\section*{Thermal limit on the slope of ion-insertion anisotropy control}

\subsection*{Statement}

Let a gate voltage $V$ drive ions of charge $ze$ into independent, equivalent sites at a magnetic film. Let each site hold at most one ion, and let the occupation be in equilibrium at the temperature $T$. If $\Delta K$ is the change of the areal anisotropy $K_i$ between empty and fully occupied sites, and $c$ is the occupied fraction, then
\begin{equation}
\frac{dK_i}{dV}=\frac{ze\,\Delta K}{k_BT}\,c(1-c).
\label{eq:slope}
\end{equation}
The magnitude of this slope obeys
\begin{equation}
\left|\frac{dK_i}{dV}\right|\le S_{\max}=\frac{|z|e\,|\Delta K|}{4k_BT},
\label{eq:bound}
\end{equation}
with equality at half filling, $c=1/2$. At given $\Delta K$ the bound does not depend on the density of the sites, on their binding energy or on the thickness of the electrolyte. Four further results accompany it.

\begin{enumerate}
\item[(a)] A change of $K_i$ by $r|\Delta K|$, with $0<r<1$, requires a voltage swing
\begin{equation}
U\ge\frac{4k_BT}{|z|e}\,\mathrm{artanh}\,r .
\label{eq:swing}
\end{equation}
\item[(b)] The bound also holds for the anisotropy that is obtained when the occupation stays in equilibrium while the magnetisation turns.
\item[(c)] The bound also holds for independent sites that are not equivalent, provided that all of them shift the anisotropy in the same direction.
\item[(d)] Independence cannot be dropped from the premises: an attraction between the ions can raise the slope above $S_{\max}$.
\end{enumerate}

\subsection*{Conventions and premises}

The elementary charge $e$ is positive, the charge number $z$ is a nonzero integer of either sign, and $k_B$ is Boltzmann's constant. The voltage $V$ is that of the gate relative to the film. The magnetisation is uniform and makes the angle $\psi$ with the film normal. An anisotropy $K$ stands for an energy $K\sin^2\psi$ per unit area, so that positive $K$ favours the normal. We take $\Delta K\ne0$. Equations \eqref{eq:slope} and \eqref{eq:bound} rest on five premises.

\begin{enumerate}
\item[P1.] \emph{Cell.} An electrolyte separates the film from the gate. It passes the ion and blocks both electrons and the neutral species, which consists of one ion and $z$ electrons. A reservoir at the gate fixes the chemical potential $\mu_r$ of the neutral species. The electrons that compensate an inserted ion pass through the external circuit.
\item[P2.] \emph{Equilibrium.} The temperature is uniform and fixed. The transport of the ions and the reactions at both electrodes are in equilibrium at each voltage.
\item[P3.] \emph{Sites.} A film of area $A$ has $N$ sites, with areal density $n_s=N/A$. Each site is empty or holds one ion.
\item[P4.] \emph{Independence and equivalence.} Filling a site with an ion and its compensating electrons adds the free energy $\varepsilon+\kappa\sin^2\psi$, whatever the state of the other sites. The constants $\varepsilon$ and $\kappa$ are the same for all sites and do not depend on $V$.
\item[P5.] \emph{Host.} With all sites empty the areal anisotropy is $K_0$, which does not depend on $V$. The magnetostatic energy is counted separately and depends neither on $V$ nor on the occupation.
\end{enumerate}

The anisotropy $K_i$ is defined as follows. The sites are brought to equilibrium with the magnetisation held at an angle $\psi_0$, the same for all voltages. Then $K_i$ is the work per unit area needed to turn the magnetisation from the normal into the plane with this occupation frozen.

\subsection*{Proof of the bound}

\paragraph{Step 1: the voltage sets the chemical potential.}
By P2 the electrochemical potential $\tilde\mu_{\mathrm{ion}}$ of the ion has the same value throughout the electrolyte. Let $\tilde\mu_e^{\,g}$ and $\tilde\mu_e^{\,f}$ be the electrochemical potentials of the electrons in the gate and in the film, and let $\mu$ be the chemical potential of the neutral species on the sites. At each electrode the neutral species is in equilibrium with one ion and $z$ electrons, so that
\begin{equation}
\mu_r=\tilde\mu_{\mathrm{ion}}+z\tilde\mu_e^{\,g},\qquad
\mu=\tilde\mu_{\mathrm{ion}}+z\tilde\mu_e^{\,f}.
\end{equation}
Electrons carry the charge $-e$, and the applied voltage therefore means $\tilde\mu_e^{\,g}-\tilde\mu_e^{\,f}=-eV$. Subtracting the first condition from the second eliminates the ion and gives
\begin{equation}
\mu=\mu_r+zeV.
\label{eq:mu}
\end{equation}
A positive voltage thus favours the insertion of positive ions. The thickness of the electrolyte and the profile of the electric potential inside it have dropped out.

\paragraph{Step 2: the anisotropy is linear in the occupation.}
By P4 and P5 a given arrangement of $M$ ions on the sites has the free energy
\begin{equation}
F(M,\psi)=AK_0\sin^2\psi+M\left(\varepsilon+\kappa\sin^2\psi\right).
\label{eq:F}
\end{equation}
Turning the magnetisation from $\psi=0$ to $\psi=\pi/2$ with the arrangement frozen costs $AK_0+M\kappa$. We divide by $A$, average over the arrangements and write $c=\langle M\rangle/N$. The result is
\begin{equation}
K_i=K_0+\Delta K\,c,\qquad \Delta K=n_s\kappa .
\label{eq:linear}
\end{equation}

\paragraph{Step 3: the equilibrium occupation.}
The sites exchange particles with a reservoir at the chemical potential $\mu$, so an arrangement has the grand-canonical weight $\exp[-(F-\mu M)/k_BT]$. The first term of Eq.~\eqref{eq:F} is common to all arrangements and cancels from the probabilities. By Eq.~\eqref{eq:mu} the remaining factor is $\exp(My)$, where
\begin{equation}
y=x-\delta\sin^2\psi,\qquad
x=\frac{ze(V-V_0)}{k_BT},\qquad
\delta=\frac{\kappa}{k_BT},
\label{eq:y}
\end{equation}
and $V_0=(\varepsilon-\mu_r)/ze$. By P3 there are $\binom{N}{M}$ arrangements of $M$ ions. The binomial theorem gives the grand partition function
\begin{equation}
\Xi=\sum_{M=0}^{N}\binom{N}{M}\exp(My)=\left(1+\exp y\right)^N .
\label{eq:Xi}
\end{equation}
Each derivative with respect to $y$ brings down a factor $M$ in the sum. Hence $\langle M\rangle=\partial\ln\Xi/\partial y$, and
\begin{equation}
c=f(y),\qquad
f(y)=\frac{1}{1+\exp(-y)}=\frac12\left(1+\tanh\frac y2\right).
\label{eq:f}
\end{equation}
In the definition of $K_i$ the variable $y$ is taken at $\psi=\psi_0$.

\paragraph{Step 4: the slope and its maximum.}
Differentiation of Eq.~\eqref{eq:f} gives
\begin{equation}
f'(y)=\frac{\exp(-y)}{[1+\exp(-y)]^2}=f(1-f)=\frac{1}{4\cosh^2(y/2)} .
\label{eq:fprime}
\end{equation}
At fixed $\psi_0$, Eq.~\eqref{eq:y} gives $dy/dV=ze/k_BT$. The chain rule applied to Eq.~\eqref{eq:linear} then yields $dK_i/dV=\Delta K\,f'(y)\,ze/k_BT$, which is Eq.~\eqref{eq:slope}. Completing the square,
\begin{equation}
c(1-c)=\frac14-\left(c-\frac12\right)^2\le\frac14 ,
\label{eq:square}
\end{equation}
with equality if and only if $c=1/2$. Half filling corresponds to $y=0$ and is reached at the voltage
\begin{equation}
V_{1/2}=V_0+\frac{\kappa\sin^2\psi_0}{ze}.
\end{equation}
This proves Eq.~\eqref{eq:bound} and shows that the bound is attained. The binding energy and the reservoir fix the position of the maximum and leave its height unchanged.

The factor $1/4$ has a statistical meaning. The occupation number of one site is $0$ or $1$ and so equals its own square. Its variance is therefore $c-c^2$. Equation \eqref{eq:slope} says that the slope is proportional to this variance, and Eq.~\eqref{eq:square} says that the variance cannot exceed $1/4$.

\subsection*{Shape of the response and charge}

Equations \eqref{eq:slope} and \eqref{eq:fprime} give the slope at any voltage:
\begin{equation}
\left|\frac{dK_i}{dV}\right|=\frac{S_{\max}}{\cosh^2\left[ze(V-V_{1/2})/2k_BT\right]} .
\label{eq:shape}
\end{equation}
It falls to half its peak value where $\cosh(y/2)=\sqrt2$, that is, at $y=\pm2\ln(1+\sqrt2)$. The full width at half maximum is thus
\begin{equation}
U_{\mathrm{FWHM}}=4\ln\left(1+\sqrt2\right)\frac{k_BT}{|z|e}.
\label{eq:fwhm}
\end{equation}
The area under the curve \eqref{eq:shape} is $|\Delta K|$, because $c$ runs monotonically between $0$ and $1$. At fixed $\Delta K$, cooling makes the peak higher and narrower and preserves its area.

By P1 the insertion sends the charge $\sigma=zen_sc$ per unit area through the circuit. The associated capacitance per unit area and its relation to the slope are
\begin{equation}
C=\frac{d\sigma}{dV}=\frac{(ze)^2n_s}{k_BT}\,c(1-c),\qquad
\frac{dK_i}{dV}=\frac{\kappa}{ze}\,C .
\label{eq:cap}
\end{equation}
The anisotropy change per unit charge is the constant $\kappa/ze$, and the limit on the slope is a limit on this capacitance.

For an electrolyte of thickness $t_{\mathrm{ox}}$, define the nominal field $E=V/t_{\mathrm{ox}}$ and the field coefficient $\xi=dK_i/dE$. Then
\begin{equation}
|\xi|\le S_{\max}\,t_{\mathrm{ox}} .
\label{eq:xi}
\end{equation}
For the same sites, $\xi$ grows in proportion to $t_{\mathrm{ox}}$, while the voltage swing needed for a given change of anisotropy stays the same.

\subsection*{Proof of (a): finite voltage swings}

We first derive an identity for differences of $f$. Put $p=(a+b)/2$ and $q=(a-b)/2$ for real $a$ and $b$. The relations $\tanh p-\tanh q=\sinh(p-q)/(\cosh p\cosh q)$ and $2\cosh p\cosh q=\cosh(p+q)+\cosh(p-q)$ turn Eq.~\eqref{eq:f} into
\begin{equation}
f(a+b)-f(a-b)=\frac{\sinh b}{\cosh a+\cosh b}.
\end{equation}
The denominator is smallest at $a=0$, and $\sinh b/(1+\cosh b)=\tanh(b/2)$. Therefore
\begin{equation}
|f(a+b)-f(a-b)|\le\tanh\frac{|b|}{2},
\label{eq:lemma}
\end{equation}
with equality at $a=0$.

A voltage swing $U>0$ moves $y$ over an interval of half-width $b=|z|eU/2k_BT$. Equations \eqref{eq:linear} and \eqref{eq:lemma} then give
\begin{equation}
|K_i(V+U)-K_i(V)|\le|\Delta K|\tanh\frac{|z|eU}{4k_BT},
\end{equation}
with equality for a swing centred on $V_{1/2}$. Setting the left side equal to $r|\Delta K|$ and inverting the increasing function $\tanh$ proves Eq.~\eqref{eq:swing}. The passage from $c=1/10$ to $c=9/10$ is such a centred swing, with $r=4/5$. Since $\mathrm{artanh}(4/5)=\ln3$, it takes
\begin{equation}
U_{4/5}=4\ln3\;\frac{k_BT}{|z|e}.
\label{eq:window}
\end{equation}

\subsection*{Proof of (b): occupation that follows the magnetisation}

By Eq.~\eqref{eq:y} the equilibrium occupation depends on $\psi$. If it follows the magnetisation at fixed voltage, the reversible work of rotation is the change of the grand potential. Per unit area, Eqs.~\eqref{eq:F} and \eqref{eq:Xi} give this potential as
\begin{equation}
\omega(\psi)=K_0\sin^2\psi-n_sk_BT\ln\left[1+\exp\left(x-\delta\sin^2\psi\right)\right].
\end{equation}
The relaxed anisotropy is defined as $K_{\mathrm{eq}}=\omega(\pi/2)-\omega(0)$, so that
\begin{equation}
K_{\mathrm{eq}}=K_0+n_sk_BT\ln\frac{1+\exp x}{1+\exp(x-\delta)} .
\end{equation}
It tends to $K_0$ for $x\to-\infty$ and to $K_0+n_sk_BT\delta=K_0+\Delta K$ for $x\to+\infty$, and thus spans the same range as $K_i$. The derivative of $\ln(1+\exp x)$ is $f(x)$, whence
\begin{equation}
\frac{dK_{\mathrm{eq}}}{dV}=zen_s\left[f(x)-f(x-\delta)\right].
\end{equation}
The right side is the difference between the charges $\sigma$ stored with perpendicular and with in-plane magnetisation. Equation \eqref{eq:lemma}, with $a=x-\delta/2$ and $b=\delta/2$, gives its largest magnitude:
\begin{equation}
S_{\mathrm{eq}}=|z|en_s\tanh\frac{|\delta|}{4}=S_{\max}\,\frac{\tanh u}{u},\qquad u=\frac{|\delta|}{4}.
\label{eq:Seq}
\end{equation}
The second form uses $|\Delta K|=n_sk_BT|\delta|$. The maximum lies at $x=\delta/2$, where the occupations for the two orientations average to $1/2$.

The derivative of $\tanh u$ is $1-\tanh^2u\le1$, and integration from zero gives $\tanh u\le u$ for $u\ge0$. This in turn makes the derivative at least $1-u^2$, and a second integration gives $\tanh u\ge u-u^3/3$. Hence
\begin{equation}
0\le1-\frac{S_{\mathrm{eq}}}{S_{\max}}\le\frac{\delta^2}{48}.
\label{eq:deficit}
\end{equation}
The left inequality proves (b), and the right one limits the difference between the two peak slopes.

\subsection*{Proof of (c): inequivalent sites}

Replace the equivalence in P4 by classes $j$ of independent sites, each with its own density $n_j$ and constants $\varepsilon_j$ and $\kappa_j$. The partition function is a product of factors of the form \eqref{eq:Xi}, so each class has its own occupation $c_j$ of the form \eqref{eq:f}. With $\Delta K_j=n_j\kappa_j$, Steps 2 and 4 give
\begin{equation}
\left|\frac{dK_i}{dV}\right|
=\frac{|z|e}{k_BT}\left|\sum_j\Delta K_j\,c_j(1-c_j)\right|
\le\frac{|z|e}{4k_BT}\sum_j|\Delta K_j| ,
\end{equation}
by the triangle inequality and Eq.~\eqref{eq:square}. If all $\Delta K_j$ have the same sign, the last sum equals $|\Delta K|$, which proves (c). The condition on the signs is needed: two classes with opposite $\Delta K_j$ and different half-filling voltages have a total $\Delta K$ of zero and a slope that does not vanish identically.

As a special case, let $\kappa$ be common to all sites and let their energies be spread uniformly over a band of width $W$. Form $y$ with the energy of the band centre and put $w=W/2k_BT$. Then
\begin{equation}
c=\frac{1}{2w}\int_{-w}^{w}f(y-\eta)\,d\eta,\qquad
\frac{dc}{dy}=\frac{f(y+w)-f(y-w)}{2w}.
\end{equation}
By Eq.~\eqref{eq:lemma} the largest slope occurs at $y=0$ and equals
\begin{equation}
S_W=\frac{|z|e\,|\Delta K|}{W}\tanh\frac{W}{4k_BT}.
\label{eq:SW}
\end{equation}
It tends to $S_{\max}$ for $W\to0$ and to $|z|e|\Delta K|/W$ for $T\to0$.

\subsection*{Proof of (d): interacting ions}

Return to equivalent sites and give every pair of ions an energy $g/N$, with $g$ independent of $\psi$ and $V$. Equation \eqref{eq:linear} is unchanged. For $N\to\infty$ the interaction energy per site is $gc^2/2$, and Stirling's formula applied to $\binom{N}{M}$ gives the entropy of mixing. The free energy of the ions per site is
\begin{equation}
\phi(c)=\left(\varepsilon+\kappa\sin^2\psi_0\right)c+\frac{g c^2}{2}
+k_BT\left[c\ln c+(1-c)\ln(1-c)\right].
\end{equation}
Equilibrium requires $\mu=\phi'(c)$, so that
\begin{equation}
\mu=\varepsilon+\kappa\sin^2\psi_0+gc+k_BT\ln\frac{c}{1-c},\qquad
\frac{d\mu}{dc}=g+\frac{k_BT}{c(1-c)} .
\end{equation}
By Eq.~\eqref{eq:square} the smallest value of $d\mu/dc$ is $g+4k_BT$, taken at half filling. For $g>-4k_BT$ it is positive, and each voltage has a unique equilibrium occupation. Since $dK_i/dV=ze\,\Delta K/(d\mu/dc)$, the largest slope is
\begin{equation}
S_g=\frac{|z|e\,|\Delta K|}{4k_BT+g}.
\label{eq:Sg}
\end{equation}
Repulsion, $g>0$, lowers it. An attraction in the range $-4k_BT<g<0$ raises it above $S_{\max}$, which proves (d).

\subsection*{Numerical illustration: hydrogen in a model Pt/Co/GdO$_x$ stack}

Consider a model of a Pt/Co/GdO$_x$ stack at $T=350$ K that obeys P1 to P5. The Co layer on Pt is the film, the oxide is an electrolyte for protons, $z=1$, and the gate is held at a fixed chemical potential of hydrogen. We assume an empty-site anisotropy $K_0=1.2$ mJ\,m$^{-2}$, a change on full occupation $\Delta K=-0.5$ mJ\,m$^{-2}$, a site density $n_s=10$ nm$^{-2}$ and an oxide thickness $t_{\mathrm{ox}}=10$ nm. All results below belong to this model and its assumed parameters. We take $\psi_0=0$, so that $V_{1/2}=V_0$.

The thermal voltage is $k_BT/e=30.2$ mV, and Eq.~\eqref{eq:bound} gives
\begin{equation}
S_{\max}=4.14\ \mathrm{mJ\,m^{-2}\,V^{-1}} .
\end{equation}
One millivolt therefore changes $K_i$ by at most $0.83$ percent of $|\Delta K|$, a fraction that is fixed by $z$ and $T$. Equations \eqref{eq:f}, \eqref{eq:linear} and \eqref{eq:slope} give the following values; the slope is negative because $z\,\Delta K<0$.

\begin{center}
\begin{tabular}{rccc}
\hline
$V-V_0$ (mV) & $c$ & $K_i$ (mJ\,m$^{-2}$) & $dK_i/dV$ (mJ\,m$^{-2}$\,V$^{-1}$)\\
\hline
$-120$ & $0.018$ & $1.191$ & $-0.30$\\
$-60$ & $0.120$ & $1.140$ & $-1.75$\\
$0$ & $0.500$ & $0.950$ & $-4.14$\\
$60$ & $0.880$ & $0.760$ & $-1.75$\\
$120$ & $0.982$ & $0.709$ & $-0.30$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:fwhm} the peak of the slope is $106$ mV wide, and by Eq.~\eqref{eq:window} the swing from one tenth to nine tenths of full occupation takes $133$ mV. At half filling the capacitance \eqref{eq:cap} is $13.3$ F\,m$^{-2}$, and the field coefficient \eqref{eq:xi} reaches the magnitude $41.4$ pJ\,V$^{-1}$\,m$^{-1}$.

Each ion contributes $\kappa=-0.312$ meV, so that $\delta=-0.0103$. By Eq.~\eqref{eq:Seq} the peak slope of the relaxed anisotropy lies below $S_{\max}$ by $2.2$ parts per million, in agreement with Eq.~\eqref{eq:deficit}.

Changing P4 changes the peak slope as found in (c) and (d). An assumed spread of site energies $W=200$ meV lowers it, by Eq.~\eqref{eq:SW}, to $2.32$ mJ\,m$^{-2}$\,V$^{-1}$. An assumed attraction $g=-60$ meV between ions on equivalent sites satisfies $g>-4k_BT$ and raises it, by Eq.~\eqref{eq:Sg}, to $8.25$ mJ\,m$^{-2}$\,V$^{-1}$, which is $1.99$ times the limit for independent sites.

The plot below shows the magnitude of the slope against the voltage, measured from the half-filling voltage of each case, at $T=350$ K and $\Delta K=-0.5$ mJ\,m$^{-2}$. Independent, equivalent sites just reach $S_{\max}$; the spread $W=200$ meV flattens and widens the peak, while the attraction $g=-60$ meV narrows it and lifts it above the bound. The full area under each curve is $|\Delta K|$, because $c$ runs from $0$ to $1$ in all three cases.

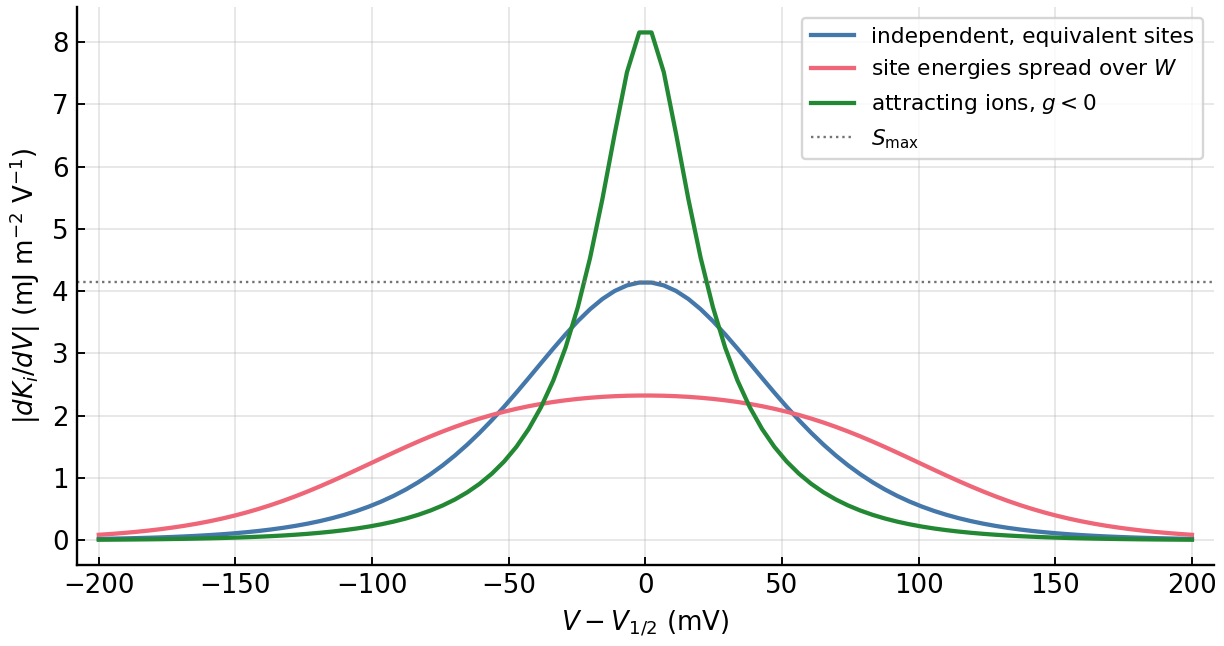

